\section*{Pulse-time law for laser heating of an absorbing phase-change surface}

\paragraph{What the law relates, and on which premises.}
A laser pulse of constant power falls on a crystalline phase-change layer. The pulse-time law connects the power and the duration of a pulse that just brings the hottest point of the layer to its melting temperature $T_m$. Depth is denoted by $z$, distance from the beam axis by $r=\sqrt{x^2+y^2}$, and time from the start of the pulse by $t$. The premises are these.
\begin{enumerate}
\item The solid fills the half-space $z>0$. It is uniform and isotropic and obeys Fourier's law, with constant thermal conductivity $k$ and constant heat capacity per unit volume $C$. Its diffusivity is $D=k/C$.
\item The initial temperature is $T_0<T_m$ everywhere. The rise $\theta=T-T_0$ vanishes far from the beam.
\item A fixed fraction $A$ of the incident light is turned into heat in the plane $z=0$, with a profile proportional to $\exp(-r^2/a^2)$. No other heat crosses the surface.
\item The power is constant for $0<t<t_p$ and zero afterwards.
\item No latent heat is taken up below $T_m$. The melting threshold is reached when $\theta$ first equals $\Delta T_m=T_m-T_0$ at some point.
\end{enumerate}
By the last premise the whole body is solid up to the threshold, so the heat of fusion does not enter the law.

\paragraph{Which power and which radius.}
The symbol $P$ means absorbed power, $P=AP_{\mathrm{in}}$, where $P_{\mathrm{in}}$ is the incident power. Since $\int_0^\infty e^{-r^2/a^2}\,2\pi r\,dr=\pi a^2$, the absorbed flux that integrates to $P$ is
\begin{equation}
q(r)=q_0\,e^{-r^2/a^2},\qquad q_0=\frac{P}{\pi a^2}.
\label{eq:flux}
\end{equation}
Thus $a$ is the radius at which the intensity has fallen to $1/e$ of its peak. A beam specified by its $1/e^2$ intensity radius $w$ has $a=w/\sqrt2$, and one specified by its full width at half maximum $d$ has $a=d/(2\sqrt{\ln 2})$.

\paragraph{Why the beam appears as a boundary condition.}
Energy conservation in the solid reads $C\,\partial_t\theta=-\nabla\cdot\mathbf{j}$, with heat current $\mathbf{j}=-k\nabla\theta$. There is no volume source, because the light is absorbed at $z=0$. There the current into the solid, which is along $+z$, equals the absorbed flux. During the pulse, therefore,
\begin{equation}
\partial_t\theta=D\nabla^2\theta,\qquad
-k\,\partial_z\theta\big|_{z=0}=q(r),\qquad
\theta\big|_{t=0}=0.
\label{eq:problem}
\end{equation}
It is enough to construct one solution. The difference $\psi$ of two solutions has zero initial value and zero surface flux. Multiplying its heat equation by $\psi$ and integrating by parts gives, for fields that decay fast enough to leave no surface term at infinity,
\begin{equation}
\frac{d}{dt}\int\psi^2\,dV=-2D\int|\nabla\psi|^2\,dV\le0.
\end{equation}
A non-negative quantity that starts at zero and cannot grow stays zero. Hence $\psi=0$, and the solution is unique among such fields.

\paragraph{Where the factor 2 comes from.}
The building block is the one-dimensional kernel
\begin{equation}
g(x,\tau)=\frac{1}{\sqrt{4\pi D\tau}}\exp\!\left(-\frac{x^2}{4D\tau}\right),
\label{eq:g}
\end{equation}
in which $\tau$ is the time elapsed since a portion of heat was deposited, called its age below. Differentiation gives
\begin{equation}
\partial_\tau g=\left(\frac{x^2}{4D\tau^2}-\frac{1}{2\tau}\right)g=D\,\partial_x^2 g .
\end{equation}
The integral of $g$ over the whole line is 1, and its width shrinks to zero as $\tau\to0$. An energy $Q$ released at the origin of an unbounded solid therefore produces the rise $(Q/C)\,g(x,\tau)g(y,\tau)g(z,\tau)$.

This field is even in $z$, so no heat crosses the plane $z=0$, which is the condition at the surface once the deposit has been made. But the field holds half of its energy in $z<0$. To place the whole of $Q$ in the half-space it must be doubled:
\begin{equation}
\theta_{\mathrm{point}}=\frac{2Q}{C}\,g(x,\tau)\,g(y,\tau)\,g(z,\tau).
\label{eq:point}
\end{equation}

\paragraph{Why the squared widths add.}
The problem is linear, so the rise due to a short flash with the profile \eqref{eq:flux} is the sum of the fields \eqref{eq:point} over the illuminated surface. The normalised profile is a product of $e^{-x^2/a^2}/(\sqrt\pi\,a)$ and the same function of $y$, and the surface integral separates into two equal integrals. With $b^2=4D\tau$, completing the square gives
\begin{equation}
\frac{x'^2}{a^2}+\frac{(x-x')^2}{b^2}
=\frac{a^2+b^2}{a^2b^2}\left(x'-\frac{a^2x}{a^2+b^2}\right)^2+\frac{x^2}{a^2+b^2}.
\end{equation}
On integration over $x'$ the first term supplies the factor $\sqrt\pi\,ab/\sqrt{a^2+b^2}$, so that
\begin{equation}
\int_{-\infty}^{\infty}\frac{e^{-x'^2/a^2}}{\sqrt\pi\,a}\,g(x-x',\tau)\,dx'
=\frac{e^{-x^2/(a^2+b^2)}}{\sqrt{\pi(a^2+b^2)}}.
\end{equation}
Multiplying by the corresponding result for $y$ and by the depth factor, we obtain the rise per unit absorbed energy of a flash of age $\tau$:
\begin{equation}
K(r,z,\tau)=\frac{2g(z,\tau)}{C}\;
\frac{\exp\!\left[-r^2/(a^2+4D\tau)\right]}{\pi(a^2+4D\tau)}.
\label{eq:K}
\end{equation}
The heated area has doubled when $4D\tau=a^2$. This defines the time scale of the spot,
\begin{equation}
t_a=\frac{a^2}{4D}.
\label{eq:ta}
\end{equation}

\paragraph{From a flash to a pulse.}
A pulse is a succession of flashes of energy $P\,d\tau$. At a time $t\le t_p$ their ages run from $0$ to $t$, so $\theta=P\int_0^tK\,d\tau$. The factor $\tau^{-1/2}$ in $g$ is removed by the substitution
\begin{equation}
v=\sqrt{\frac{\tau}{t_a}},\qquad
\frac{d\tau}{\sqrt{4\pi D\tau}}=\frac{a\,dv}{2\sqrt\pi\,D},\qquad
a^2+4D\tau=a^2(1+v^2).
\end{equation}
The constants collect into $(2P/C)\,[a/(2\sqrt\pi D)]/(\pi a^2)$, in which $CD=k$. With $\rho=r/a$ and $\zeta=z/a$ the whole field is
\begin{equation}
\theta(r,z,t)=\Theta\int_0^{u}
\exp\!\left(-\frac{\rho^2}{1+v^2}-\frac{\zeta^2}{v^2}\right)\frac{dv}{1+v^2},
\label{eq:field}
\end{equation}
where
\begin{equation}
\Theta=\frac{P}{\pi^{3/2}ka},\qquad u=\sqrt{\frac{t}{t_a}}=\sqrt{\frac{4Dt}{a^2}}.
\label{eq:scales}
\end{equation}

\paragraph{How a sum of fields without surface flux can carry a flux.}
Each flash has $\partial_zK=0$ at $z=0$, yet the sum has to satisfy \eqref{eq:problem}. The derivative must be taken at $z>0$ before the surface is approached, because the youngest flashes have arbitrarily steep gradients just below it. Write $h(v)=\exp[-\rho^2/(1+v^2)]/(1+v^2)$, differentiate \eqref{eq:field}, and substitute $\eta=\zeta/v$:
\begin{equation}
-k\,\partial_z\theta
=\frac{k\Theta}{a}\int_0^u\frac{2\zeta}{v^2}\,e^{-\zeta^2/v^2}h(v)\,dv
=\frac{2k\Theta}{a}\int_{\zeta/u}^{\infty}e^{-\eta^2}h(\zeta/\eta)\,d\eta .
\end{equation}
Since $0<h\le1$, dominated convergence allows the limit $\zeta\to0$ under the integral, which tends to $(\sqrt\pi/2)\,h(0)$. The flux tends to $\sqrt\pi\,k\Theta\,e^{-\rho^2}/a=q(r)$, as required. For $z>0$ the kernel $K$ solves the heat equation and vanishes as $\tau\to0$, so $D\nabla^2\theta=P\int_0^t\partial_\tau K\,d\tau=PK(r,z,t)=\partial_t\theta$. The field also vanishes at $t=0$. Thus \eqref{eq:field} is the solution of \eqref{eq:problem}.

\paragraph{Why the centre decides, and where the arctangent arises.}
The exponential in \eqref{eq:field} is at most 1, and it equals 1 at $r=z=0$. The centre of the surface is therefore the hottest point. There the integrand reduces to $1/(1+v^2)$, and the central rise $\Delta T(t)=\theta(0,0,t)$ is
\begin{equation}
\Delta T(t)=\frac{P}{\pi^{3/2}ka}\,\arctan\sqrt{\frac{4Dt}{a^2}},\qquad 0\le t\le t_p .
\label{eq:centre}
\end{equation}
The angle is in radians. The rise increases throughout the pulse.

\paragraph{Why the peak temperature is reached at the end of the pulse.}
For $t>t_p$ the ages of the flashes run from $t-t_p$ to $t$. Each flash is still hottest at the centre, and so is their sum. The central rise is
\begin{equation}
\Delta T(t)=\Theta\left[\arctan\sqrt{\frac{t}{t_a}}-\arctan\sqrt{\frac{t-t_p}{t_a}}\,\right].
\label{eq:cool}
\end{equation}
Its time derivative is $P[K(0,0,t)-K(0,0,t-t_p)]$, which is negative because $K(0,0,\tau)$ decreases with $\tau$. The largest temperature at any place and time is consequently that of the centre at $t=t_p$.

\paragraph{Why the temperature saturates although no heat is lost.}
For $\tau\gg t_a$ a flash has spread in three directions and $K(0,0,\tau)$ falls as $\tau^{-3/2}$. The integral over all ages then converges, even though the stored energy $Pt$ grows without bound. As the arctangent tends to $\pi/2$, the central rise under continuous illumination tends to
\begin{equation}
\Delta T_\infty=\frac{P}{2\sqrt\pi\,ka}.
\label{eq:steady}
\end{equation}
The coefficient can be confirmed without the time integral. A steady point source of power $dP$ on the surface sends its heat through hemispheres of area $2\pi\ell^2$, where $\ell$ is the distance from the source. Integrating Fourier's law inwards from infinity gives the rise $dP/(2\pi k\ell)$. Summing over the beam,
\begin{equation}
\Delta T_\infty=\int_0^\infty\frac{q(r)\,2\pi r\,dr}{2\pi kr}
=\frac{q_0}{k}\,\frac{\sqrt\pi\,a}{2},
\end{equation}
which is \eqref{eq:steady}. Setting $\Delta T_\infty=\Delta T_m$ defines the steady melting power
\begin{equation}
P_\infty=2\sqrt\pi\,ka\,\Delta T_m .
\label{eq:Pinf}
\end{equation}
It is proportional to the radius of the spot and independent of the heat capacity.

\paragraph{The pulse-time law.}
A pulse is at threshold when $\Delta T(t_p)=\Delta T_m$. Solving \eqref{eq:centre} for the power and using \eqref{eq:Pinf} gives
\begin{equation}
P_m(t_p)=\frac{\pi^{3/2}ka\,\Delta T_m}{\arctan\sqrt{4Dt_p/a^2}}
=P_\infty\,\frac{\pi/2}{\arctan\sqrt{t_p/t_a}} .
\label{eq:law}
\end{equation}
The threshold power falls monotonically with duration, is $2P_\infty$ at $t_p=t_a$, and approaches $P_\infty$ from above. Solving for the time instead gives the time to the onset of melting at a prescribed power:
\begin{equation}
t_m(P)=t_a\tan^2\!\left(\frac{\pi P_\infty}{2P}\right),\qquad P>P_\infty .
\label{eq:time}
\end{equation}
The condition on $P$ belongs to the result. The arctangent of a finite argument is below $\pi/2$, so for $P\le P_\infty$ the threshold equation has no solution, whatever value the tangent in \eqref{eq:time} may take. Under the five premises, all materials and spot sizes give the same curve of $P_m/P_\infty$ against $t_p/t_a$.

\paragraph{What a short pulse measures.}
Integrating $1-v^2<1/(1+v^2)<1$ from $0$ to $u$ gives $u-u^3/3<\arctan u<u$. Replacing the arctangent in \eqref{eq:centre} by its argument yields
\begin{equation}
\Delta T_{\mathrm{1D}}(t)=\Theta u=2q_0\sqrt{\frac{t}{\pi kC}} .
\label{eq:short}
\end{equation}
This is also the limit $a\to\infty$ at fixed $q_0$, in which heat flows in depth alone. It exceeds $\Delta T$ by less than the fraction $t/(3t_a)$ of itself. For $t_p\ll t_a$ the threshold condition thus becomes
\begin{equation}
q_0\sqrt{t_p}\simeq\tfrac12\sqrt{\pi kC}\;\Delta T_m .
\end{equation}
In this limit the threshold fixes the peak flux, the power scales as $a^2t_p^{-1/2}$, and the thermal constants enter through the product $kC$.

\paragraph{How slowly the steady state is approached.}
The identity $\arctan u=\pi/2-\arctan(1/u)$, valid for $u>0$, turns \eqref{eq:law} into
\begin{equation}
\frac{P_m}{P_\infty}=\left[1-\frac2\pi\arctan\sqrt{\frac{t_a}{t_p}}\,\right]^{-1}
=1+\frac2\pi\sqrt{\frac{t_a}{t_p}}+O\!\left(\frac{t_a}{t_p}\right).
\end{equation}
The excess power decays as an inverse square root of the duration. By \eqref{eq:centre}, a fraction $f$ of the steady rise is attained at $t=t_a\tan^2(\pi f/2)$. One half takes the time $t_a$, whereas nine tenths takes 39.9 times as long. Correspondingly, for $P=(1+\epsilon)P_\infty$ the time \eqref{eq:time} diverges as $4t_a/(\pi\epsilon)^2$ when $\epsilon\to0$.

\paragraph{Less power does not mean less energy.}
From here on $u$ is evaluated at the end of the pulse, $u=\sqrt{t_p/t_a}$. Since $t_p=Ca^2u^2/(4k)$, the absorbed energy at threshold is
\begin{equation}
E_m=P_mt_p=\frac{\pi^{3/2}}{4}\,Ca^3\Delta T_m\,\frac{u^2}{\arctan u}.
\label{eq:energy}
\end{equation}
The last factor has the derivative
\begin{equation}
\frac{d}{du}\,\frac{u^2}{\arctan u}
=\frac{u}{(\arctan u)^2}\left(2\arctan u-\frac{u}{1+u^2}\right).
\end{equation}
This is positive, since $1/(1+v^2)>1/(1+u^2)$ for $0\le v<u$ implies $\arctan u>u/(1+u^2)$. Shortening the pulse therefore raises the threshold power and lowers the threshold energy. As $t_p\to0$ the energy tends to zero, because absorption in a plane lets the heated depth, of order $\sqrt{Dt_p}$, shrink without limit.

\paragraph{What absorption at the surface requires.}
To test the third premise, replace the surface source by the volume source $q(r)\,e^{-z/\delta}/\delta$ under an insulated surface. Here $\delta$ is the absorption depth, and the beam is taken to keep its radius as it penetrates. Heat deposited at depth $z'$ has a mirror source at $-z'$, so its depth factor is $g(z-z',\tau)+g(z+z',\tau)$. Averaged over $z'$, this is the convolution of $g$ with $e^{-|z|/\delta}/\delta$. Both functions have positive Fourier transforms, so their convolution is largest at $z=0$, and the centre remains the hottest point.

At the surface the former depth factor $2g(0,\tau)$ is now multiplied by
\begin{equation}
F(s)=\int_0^\infty e^{-\xi-\xi^2/(4s^2)}\,d\xi
=\sqrt\pi\,s\,e^{s^2}\operatorname{erfc}s,\qquad
s=\frac{\sqrt{D\tau}}{\delta}=\frac{av}{2\delta},
\label{eq:F}
\end{equation}
where $\xi=z'/\delta$. The closed form follows from $\xi+\xi^2/(4s^2)=[s+\xi/(2s)]^2-s^2$ and the definition $\operatorname{erfc}s=(2/\sqrt\pi)\int_s^\infty e^{-\eta^2}d\eta$. Dropping one or the other term of the exponent shows that $F<1$ and $F<\sqrt\pi\,s$. Differentiation gives
\begin{equation}
1-F(s)=-\frac{\sqrt\pi}{2}\,\frac{d}{ds}\left(e^{s^2}\operatorname{erfc}s\right).
\label{eq:dF}
\end{equation}
The new depth factor at the surface, $e^{s^2}\operatorname{erfc}(s)/\delta$, thus decreases with age, and the central temperature again peaks at $t_p$. The peak rise is $\Theta J$, and the threshold power becomes $P_\delta$, with
\begin{equation}
J=\int_0^u\frac{F(av/2\delta)}{1+v^2}\,dv,\qquad
P_\delta=P_\infty\,\frac{\pi/2}{J}.
\label{eq:J}
\end{equation}
Because $e^{s^2}\operatorname{erfc}s$ falls from 1 to 0, equation \eqref{eq:dF} gives $\int_0^\infty(1-F)\,ds=\sqrt\pi/2$. In the integral for $\arctan u-J$ we may bound $1/(1+v^2)$ by 1 and extend the range to infinity, with $dv=(2\delta/a)\,ds$. Division by $\arctan u$ then yields
\begin{equation}
0<1-\frac{P_m}{P_\delta}<\frac{\sqrt\pi\,\delta}{a\arctan u}.
\label{eq:depthbound}
\end{equation}
The surface law is a lower bound on the threshold power, and its relative error is small when $\delta$ is small compared with both $a$ and $\sqrt{Dt_p}$. The other inequality, $F<\sqrt\pi\,s$, gives $J<\sqrt\pi\,au^2/(4\delta)$ and hence
\begin{equation}
P_\delta t_p>E_0=\pi a^2\delta\,C\,\Delta T_m .
\label{eq:floor}
\end{equation}
A finite absorption depth thus sets a floor to the energy: the heat needed to raise the volume $\pi a^2\delta$ by $\Delta T_m$.

\paragraph{What a thick layer means.}
Return to surface absorption, and let the layer end at $z=L$ on a face that is either insulated ($\sigma=1$) or held at $T_0$ ($\sigma=-1$). Place sources of weight $\sigma^n$ at $z=2nL$ for all integers $n$. This array is even about $z=0$, and it is even or odd about $z=L$ according to the sign of $\sigma$, so it meets both boundary conditions. By \eqref{eq:g}, it multiplies the depth factor at the surface by
\begin{equation}
1+2\sum_{n=1}^\infty\sigma^n\exp\!\left(-\frac{n^2L^2}{D\tau}\right).
\end{equation}
During the pulse $\tau\le t_p$, and $n^2\ge n$, so the sum is bounded in magnitude by a geometric series. Since $K$ is positive, the same bound holds after integration over the ages. The central rise $\Delta T_L$ in the finite layer therefore obeys
\begin{equation}
\frac{|\Delta T_L-\Delta T|}{\Delta T}<\frac{2}{\exp[L^2/(Dt_p)]-1}.
\label{eq:thick}
\end{equation}
For either kind of back face, $L^2\gg Dt_p$ suffices for the layer to act as a half-space.

\paragraph{A numerical illustration.}
Consider a model of a thick crystalline Ge$_2$Sb$_2$Te$_5$ layer under a laser of wavelength 658~nm. The layer is 1500~nm thick and starts at 300~K, and the beam has a $1/e$ radius of 400~nm. The material parameters are assumed round values: a conductivity of 1~W/(m\,K), a heat capacity of 1.25~J/(cm$^3$\,K), a melting temperature of 900~K, an absorbed fraction of 0.6 and an absorption depth of 25~nm. The wavelength enters through $A$, $\delta$ and $a$. All results below belong to this model and are not measured properties of the compound.

The diffusivity is 0.800~mm$^2$/s, so by \eqref{eq:ta} the time scale of the spot is 50~ns. The required rise is 600~K. Equation \eqref{eq:Pinf} gives a steady melting power for the half-space of 0.851~mW absorbed, or 1.42~mW incident. The table lists the thresholds from \eqref{eq:law} and \eqref{eq:energy}. Its last column is the factor by which the assumed absorption depth raises them, found by numerical integration of \eqref{eq:J}.

\begin{center}
\begin{tabular}{ccccc}
\hline
$t_p$ (ns) & $P_m$ (mW) & $P_m/A$ (mW) & $E_m$ (pJ) & $P_\delta/P_m$ \\
\hline
10 & 3.18 & 5.30 & 31.8 & 1.28 \\
50 & 1.70 & 2.84 & 85.1 & 1.14 \\
200 & 1.21 & 2.01 & 241 & 1.10 \\
500 & 1.06 & 1.76 & 528 & 1.09 \\
\hline
\end{tabular}
\end{center}

From the first row to the last the power $P_m$ falls by a factor of 3.01, while the energy grows by a factor of 16.6. The correction for absorption depth is largest for the shortest pulse, and the energy floor \eqref{eq:floor} is 9.42~pJ. The thickness bound \eqref{eq:thick} is largest for the longest pulse, where it amounts to 0.724 per cent.

The plot below shows the absorbed threshold power against pulse duration for the half-space with these material parameters and $a=400$~nm. The surface law $P_m$ follows the $t_p^{-1/2}$ line of the one-dimensional formula \eqref{eq:short} for $t_p\ll t_a$, bends away from it around $t_a=50$~ns, and then falls only slowly towards $P_\infty$. The threshold $P_\delta$ for an absorption depth of 25~nm lies above $P_m$ throughout, and the gap widens as the pulse shortens.

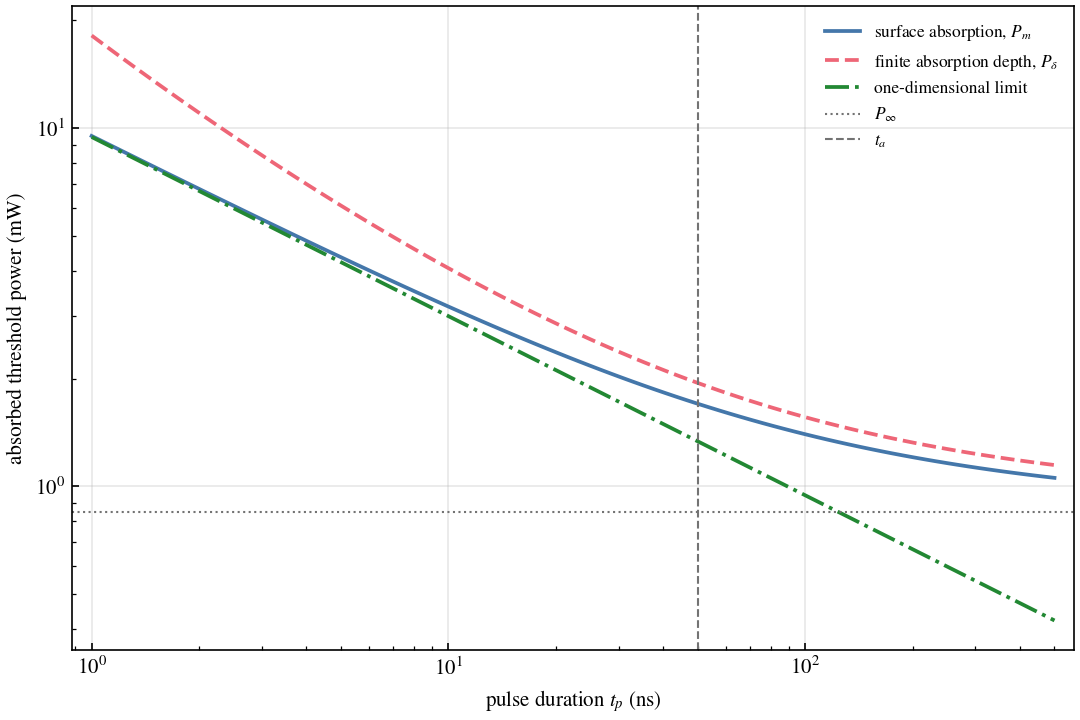

Finally, let the incident power be 4~mW, so that 2.40~mW is absorbed. With surface absorption, \eqref{eq:time} places the onset of melting at 19.4~ns. The one-dimensional formula \eqref{eq:short}, which leaves out lateral spreading, gives the shorter time of 15.5~ns. If the pulse ends at the onset of melting, \eqref{eq:cool} shows that after a further interval of the same length the centre has cooled from 900~K to 478~K.